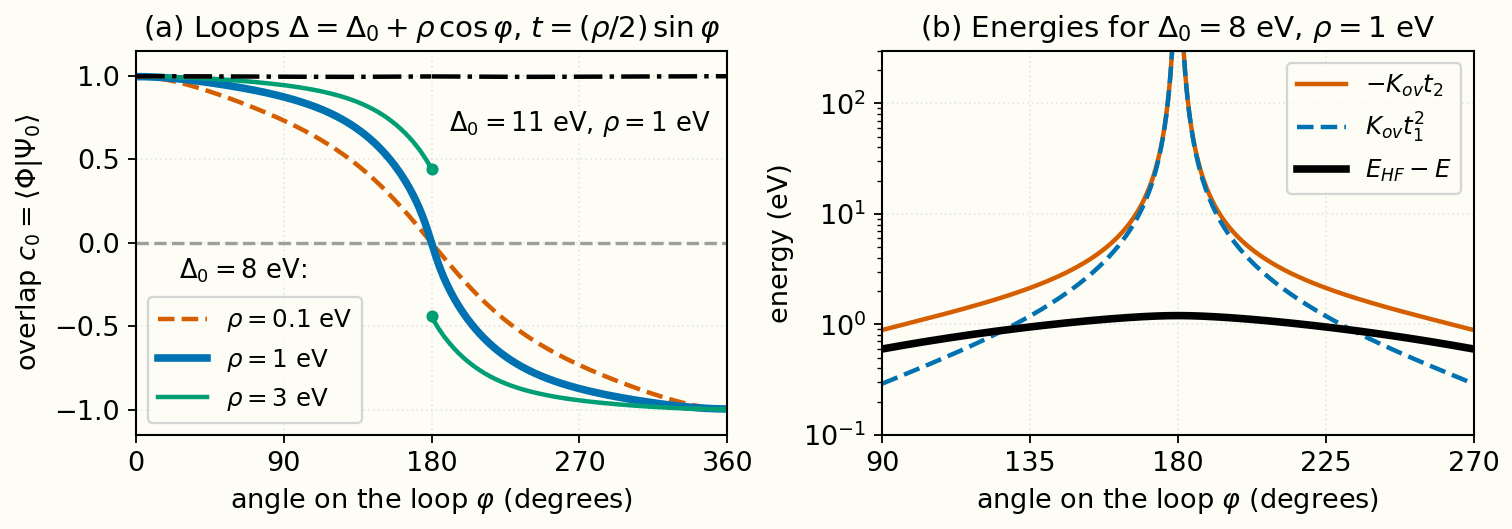

**Figure 1.** Untruncated coupled cluster (CC) on closed loops in a two-site, two-electron model, with site-energy difference $\Delta$ and hopping strength $t$. The sites stand for two active orbitals of a larger molecule; a real two-electron molecule has no such intersection. (a) Overlap of the real restricted Hartree–Fock (RHF) determinant $\Phi$ with the exact singlet ground state $\Psi_0$. Loops centred at $\Delta_0=8$ eV enclose a conical intersection; the dash-dotted one does not. Dots mark a switch of reference. (b) Singles ($t_1$) and doubles ($t_2$) contributions to the correlation energy, and its magnitude $E_{HF}-E$. $K_{ov}$ couples $\Phi$ to the doubly excited determinant.

Around the intersection $\Psi_0$ returns with reversed sign, while the closed-shell $\Phi$ does not. CC fixes the overlap of its state with $\Phi$ at 1, so the state has norm $1/|c_0|$ and ceases to exist where the continuous curves in Fig. 1a cross zero. The loop radius $\rho$ controls how abruptly this happens. For $\rho=0.1$ eV the norm exceeds 2 over about 100° of the loop; on the blue curve, the stretch between $c_0=0.5$ and $-0.5$ is only about half as wide. At $\rho=3$ eV the loop enters a region with two competing RHF minima, and the reference jumps between them at 180°. Both amplitudes then stay finite and only $t_1$ jumps, reversing its sign; the reciprocal of the upper dot's height gives the largest norm on the loop. Moving the centre of the $\rho=1$ eV loop to 11 eV removes the sign change altogether.

The energy does not register the pole, because $E_{HF}-E=-K_{ov}t_2-K_{ov}t_1^2$. Where the dashed curve in Fig. 1b meets the black one, the doubles term must therefore be exactly twice the singles term in magnitude, as the orange curve directly above confirms. Closer to 180° the two coloured curves merge on the logarithmic scale, yet their difference remains the black curve, which peaks near 1.2 eV. With $t_1$ diverging as the inverse angular distance from the pole, $t_2$ must diverge as its inverse square to preserve this balance.